# Coherence length and $T_c$ from fluctuation diamagnetism

## Problem

The sample is a model of bulk indium: an isotropic superconductor, described above $T_c$ by the Gaussian Ginzburg–Landau functional. The readings below were made for this exercise and rounded as data are. They give the fluctuation part of $\chi=\mu_0\,(\partial M/\partial B)_{B\to0}$ in SI units, with the background subtracted.

| Reading | $T$ (K) | $\chi$ |
|---|---|---|
| 1 | 3.42 | -2.36 × 10⁻⁵ |
| 2 | 3.45 | -1.51 × 10⁻⁵ |
| 3 | 3.50 | -1.08 × 10⁻⁵ |

Each $\chi$ has an independent relative standard uncertainty $r=$ 1.0 %; the temperatures are taken as exact. Infer $T_c$ and $\xi_0$ from readings 1 and 3, then test the result on reading 2. Use $\xi(T)=\xi_0\sqrt{T_c/(T-T_c)}$ and $\Phi_0=h/2e$.

## From Landau levels to $\chi$

Let $\epsilon=\xi^{-2}$ and $q=2\pi B/\Phi_0$. In units of $\hbar^2/2m^*$, the Ginzburg–Landau operator has eigenvalues $\epsilon+k^2+(2n+1)q$, with $q/2\pi$ states per area in each level. A Gaussian mode of energy $E|\psi|^2$ contributes $k_BT\ln(E/\pi k_BT)$ to the free energy. Two derivatives of the free energy density $f$ make the sum converge:

$$\frac{\partial^2 f}{\partial\epsilon^2}=-k_BT\,\frac{q}{2\pi}\int\frac{dk}{2\pi}\sum_{n\ge0}\frac{1}{[u+(2n+1)q]^2},\qquad u=\epsilon+k^2 .$$

For small $q$, the midpoint formula $\sum_n g(n+\tfrac12)=\int_0^\infty g\,dx+g'(0)/24+\dots$ turns the sum into $1/(2qu)-q/(6u^3)$. The first term gives a field-independent contribution to $f$. Integrate the second twice over $\epsilon$, counting the field-dependent part from zero at $\epsilon\to\infty$:

$$\Delta f=\frac{k_BTq^2}{24\pi}\int\frac{dk}{2\pi}\frac1{\epsilon+k^2}=\frac{k_BTq^2\xi}{48\pi}=\frac{\pi k_BT\,\xi B^2}{12\Phi_0^2}.$$

With $M=-\partial\Delta f/\partial B$,

$$\chi=-KT\,\xi(T),\qquad K=\frac{\pi\mu_0k_B}{6\Phi_0^2}.$$

## Inversion

Set $y=(T/\chi)^2$. Then

$$y=\frac{T-T_c}{K^2\xi_0^2T_c},$$

a straight line in $T$ that vanishes at $T_c$. Two points on it give

$$T_c=\frac{T_1y_3-T_3y_1}{y_3-y_1},\qquad \xi_0=\frac1K\sqrt{\frac{T_3-T_1}{T_1y_3-T_3y_1}} .$$

The data yield $T_c=$ 3.4000 K and $\xi_0=$ 249 nm.

## Error propagation

Write $\varepsilon_i=\delta\chi_i/\chi_i$, $\tau_i=T_i-T_c$ and $\Delta=T_3-T_1$. To first order $\delta y_i=-2y_i\varepsilon_i$, and $y_i\propto\tau_i$, so

$$\delta T_c=\frac{2\tau_1\tau_3}{\Delta}(\varepsilon_1-\varepsilon_3),\qquad
\frac{\delta\xi_0}{\xi_0}=\frac{\tau_3T_1\varepsilon_3-\tau_1T_3\varepsilon_1}{\Delta\,T_c}.$$

A calibration error common to both readings cancels in $T_c$ and passes in full to $\xi_0$. For independent errors,

$$\sigma_{T_c}=\frac{2\sqrt2\,\tau_1\tau_3}{\Delta}\,r,\qquad
\frac{\sigma_{\xi_0}}{\xi_0}=\frac{\sqrt{(\tau_3T_1)^2+(\tau_1T_3)^2}}{\Delta\,T_c}\,r .$$

The standard uncertainties are 0.71 mK for $T_c$ and 3.2 nm for $\xi_0$.

## Test on reading 2

The inferred parameters predict $\chi_2=$ −1.51 × 10⁻⁵. Linear interpolation of $y$ gives this prediction the relative error $w_1\varepsilon_1+w_3\varepsilon_3$, with

$$w_1=\frac{\tau_1(T_3-T_2)}{\tau_2\Delta},\qquad w_3=\frac{\tau_3(T_2-T_1)}{\tau_2\Delta}.$$

Prediction and reading differ by 0.29 %. This is below the combined standard uncertainty $r\sqrt{1+w_1^2+w_3^2}=$ 1.3 %, so reading 2 is consistent with the inferred parameters.

Does reading 2 fall on the straight line fixed by readings 1 and 3? The plot shows $y=(T/\chi)^2$ against $T$ for the three readings, with the line for the inferred $T_c=$ 3.4000 K and $\xi_0=$ 249 nm, continued below $T_c$ only to make its zero visible. Reading 2 lies close to the line, which crosses zero at $T_c$.

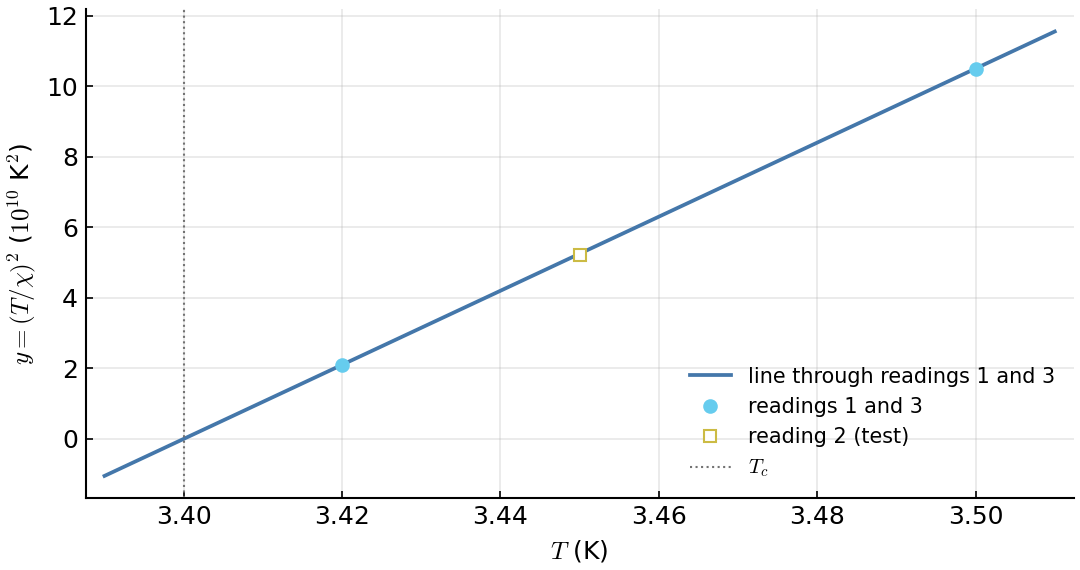

